ACPF ENERGY OF UNLIKE ELECTRON PAIRS: RESPONSE TO A CHANGED PARAMETER

1. Result

Let Φ₀ be a normalised closed-shell reference with energy E₀ = ⟨Φ₀|H|Φ₀⟩, and let Ψ = Φ₀ + Ψc with ⟨Φ₀|Ψc⟩ = 0. All functions are real, and Ψc contains double excitations. The averaged coupled-pair functional (ACPF) is

F = ⟨Ψ|H − E₀|Ψ⟩ / (1 + g⟨Ψc|Ψc⟩), g = 2/n,

for n correlated electrons. Its stationary value is the correlation energy E, and the excited configurations feel the energy shift gE.

(a) Like pairs. N identical, non-interacting pairs have one double excitation each, with excitation energy 2Δ > 0 and coupling K ≠ 0 to the reference. For any g > 0,

E = [Δ − √(Δ² + gNK²)] / g.

At g = 2/n = 1/N this equals N times the exact pair energy e = Δ − √(Δ² + K²).

(b) Unlike pairs. For one pair A and one pair B, with g = 1/2, the error ε = E − (eA + eB) is, to leading order in the couplings,

ε ≈ (eA − eB)(SA − SB)/2.

Here S = (e/K)² is the doubles norm of the exact pair function whose reference coefficient is 1. For p copies of A and q copies of B, with g = 1/(p + q), the factor 1/2 becomes pq/(p + q).

(c) Sign. With d = (eA − eB)/2 and x = 2Δ − e for each pair, the error of one A and one B has the sign of

d·[SA − SB − d(SA/xB + SB/xA)].

"Exact" means full configuration interaction within the stated model. A negative ε means that ACPF gives too low an energy.

2. Question

A model gate oxide holds two distant defects, A and B, with one electron pair each. The pairs do not interact, and each has its reference and one double excitation. The assumed parameters are ΔA = 3 eV, ΔB = 6 eV, KA = 1 eV and KB = 1 eV. How does the ACPF error or energy respond to each of these changes, made separately from the starting model?

Change 1: KB is raised to 1.7 eV.
Change 2: KB is raised to 2 eV, so that KB/ΔB = KA/ΔA.
Change 3: ΔA is raised to 4 eV.
Change 4: a second, equally distant copy of A is added, and g follows the electron number.
Change 5: g is raised from 1/2 to 1 with the defects unchanged.

3. Answer by reasoning

Starting point. The couplings are equal and A has the smaller excitation energy. Pair A therefore has both the more negative energy and the larger doubles norm. The two differences in (b) have opposite signs, so ε is negative. The pair data are eA = −162 meV, SA = 0.0263, eB = −82.8 meV and SB = 0.00685. They give a leading error of −0.775 meV.

Change 1. A larger KB makes eB more negative and SB larger. The pair energies become equal at

KB = √(eA² − 2ΔB eA) = 1.40 eV.

There the common shift (eA + eB)/2 is the right shift for both pairs, and the error is zero although the pairs differ. At 1.7 eV pair B has the more negative energy, while A still has the larger norm. Both differences are then positive, and the error turns positive. Its predicted size is 0.260 meV.

Change 2. The norm S depends on K and Δ through K/Δ, because e/K = Δ/K − √((Δ/K)² + 1). Equal ratios give SA = SB, and the leading error vanishes. The rule (c) reduces to the sign of −d²(SA/xB + SB/xA), which is negative. With S the common norm, the next order gives

ε ≈ −S d²(1/xA + 1/xB) = −0.0422 meV.

Change 3. At fixed coupling, a larger ΔA reduces both |eA| and SA. Pair A moves towards B in both quantities but does not reach it, since ΔA stays below ΔB. The error stays negative and shrinks. At lowest order e = −K²/(2Δ) and S = K²/(4Δ²), so with KA = KB the error is proportional to

(1/ΔA − 1/ΔB)(1/ΔA² − 1/ΔB²).

This product falls to 0.208 of its starting value. With the full pair energies and norms the predicted error is −0.168 meV.

Change 4. The pair energies and norms stay as they were. The factor pq/(p + q) rises from 1/2 to 2/3, so the leading error grows by a factor of 4/3 and keeps its negative sign. The prediction is −1.03 meV, measured against 2eA + eB.

Change 5. For a trial function with a negative numerator, a larger g enlarges the denominator and raises F. The energy must rise. Its slope is

dE/dg = −E·S′/(1 + gS′),

where S′ = ⟨Ψc|Ψc⟩ belongs to the ACPF solution. The slope at g = 1/2, multiplied by the step 1/2, predicts a rise of 4.05 meV.

4. Answer by calculation

For one A and one B the ACPF energy is the negative root of

E = −KA²/(2ΔA − gE) − KB²/(2ΔB − gE).

With two copies of A the first term is doubled and g = 1/3. Solving this equation without expansion, and subtracting the exact pair energies, gives:

Start: ε = −0.769 meV; predicted −0.775 meV.
Change 1: ε = 0.246 meV; predicted 0.260 meV.
Change 2: ε = −0.0409 meV; predicted −0.0422 meV.
Change 3: ε = −0.167 meV; predicted −0.168 meV.
Change 4: ε = −1.02 meV; predicted −1.03 meV.
Change 5: E rises by 3.92 meV; predicted 4.05 meV.

All signs agree, and each prediction lies within a tenth of the calculated value. In Change 5 the error passes from −0.769 meV to 3.15 meV. At g = 1 the denominator of F is ⟨Ψ|Ψ⟩, so this last value is the error of variational configuration interaction with doubles.

Changes 1 and 2 belong to one curve. As KB grows from its starting value, the error is negative up to 1.40 eV, positive from there to 1.980 eV, and negative beyond. The second zero is the point where the bracket in (c) vanishes. It lies below the coupling of Change 2.

The plot below shows the error of one A and one B against KB, from the full solution and from the leading-order formula in (b), with ΔA = 3 eV, ΔB = 6 eV, KA = 1 eV and g = 1/2 held fixed. Both curves cross zero together at 1.40 eV, but the leading-order curve returns to zero only at the coupling of Change 2, where the full error is already negative.

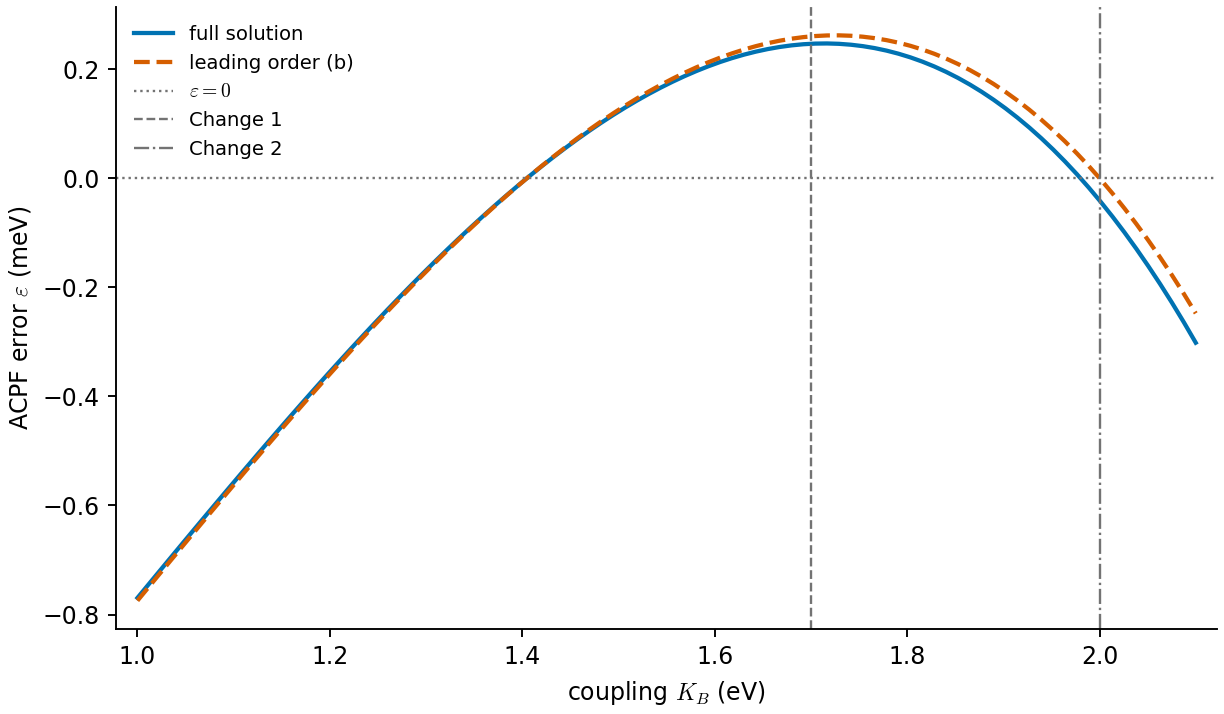

5. Proof

Stationary value. Let Φi be the excited configurations and ci their coefficients. Setting ∂F/∂ci = 0 gives

⟨Φi|H − E₀|Ψ⟩ = gF ci.

This is the shift gF. Multiplying by ci and summing gives ⟨Ψc|H − E₀|Ψ⟩ = gF⟨Ψc|Ψc⟩. The numerator of F is this quantity plus ⟨Φ₀|H|Ψc⟩. Hence

F(1 + g⟨Ψc|Ψc⟩) = ⟨Φ₀|H|Ψc⟩ + gF⟨Ψc|Ψc⟩,

and F = ⟨Φ₀|H|Ψc⟩ = E.

Separated pairs. Double excitations on different pairs do not couple to each other. The stationary condition for pair i is Ki + 2Δi ci = gE ci, so

ci = −Ki/(2Δi − gE), E = Σ Ki ci = −Σ Ki²/(2Δi − gE).

The function G(E) = E + Σ Ki²/(2Δi − gE) increases strictly for E ≤ 0. It is positive at E = 0 and tends to −∞ as E → −∞. There is thus one negative root, and it is the solution taken throughout.

Like pairs. The equation becomes gE² − 2ΔE − NK² = 0, whose negative root is the formula in (a). For N = 1 and g = 1 the same equation is the eigenvalue condition of the exact two-configuration problem, so e = Δ − √(Δ² + K²). Setting g = 1/N in (a) gives E = Ne.

Unlike pairs. The exact pair satisfies e = −K²/x with x = 2Δ − e, and therefore S = K²/x². In ACPF the shift e is replaced by gE. With t = e − gE the contribution of the pair changes by

−K²/(x + t) + K²/x = S t/(1 + t/x).

For p copies of A and q copies of B, summing these changes gives

ε = p SA tA/(1 + tA/xA) + q SB tB/(1 + tB/xB).

Multiply all couplings by λ. Then e, S and E are of order λ², so t is of order λ² and ε of order λ⁴. With g = 1/(p + q),

tA = q(eA − eB)/(p + q) − gε,
tB = −p(eA − eB)/(p + q) − gε.

Inserting these and keeping order λ⁴ leaves

ε = [pq/(p + q)](eA − eB)(SA − SB) + O(λ⁶).

For p = q = 1 this is (b). If SA = SB = S, the λ⁴ term vanishes. The quadratic terms in t then give ε = −S d²(1/xA + 1/xB) + O(λ⁸), as used in Change 2.

Sign rule. For p = q = 1, evaluate G at the exact energy eA + eB. There tA = d and tB = −d, so G = −r with

r = SA d/(1 + d/xA) − SB d/(1 − d/xB).

Since G increases, its root lies above eA + eB when r > 0 and below it when r < 0. Thus ε has the sign of r. The denominators are positive, because xA + d = 2ΔA − (eA + eB)/2 > 0 and xB − d = 2ΔB − (eA + eB)/2 > 0. Multiplying r by both denominators gives the expression in (c).

Sign along the KB curve. Where eA = eB, the relation S = −e/x and ΔB > ΔA give SB < SA. For smaller KB, d is negative and SB is smaller still, so the bracket is positive and ε < 0. Above the equality d is positive. As KB grows, SB, d and d/xB all increase, so the bracket falls steadily from a positive value. It is negative once SA = SB. It therefore has one zero in between, and ε changes from positive to negative there.

Slope in g. At the solution F is stationary in all coefficients, so dE/dg equals the partial derivative of F with respect to g. That derivative is −⟨Ψ|H − E₀|Ψ⟩S′/(1 + gS′)² = −E·S′/(1 + gS′), which is positive because E is negative.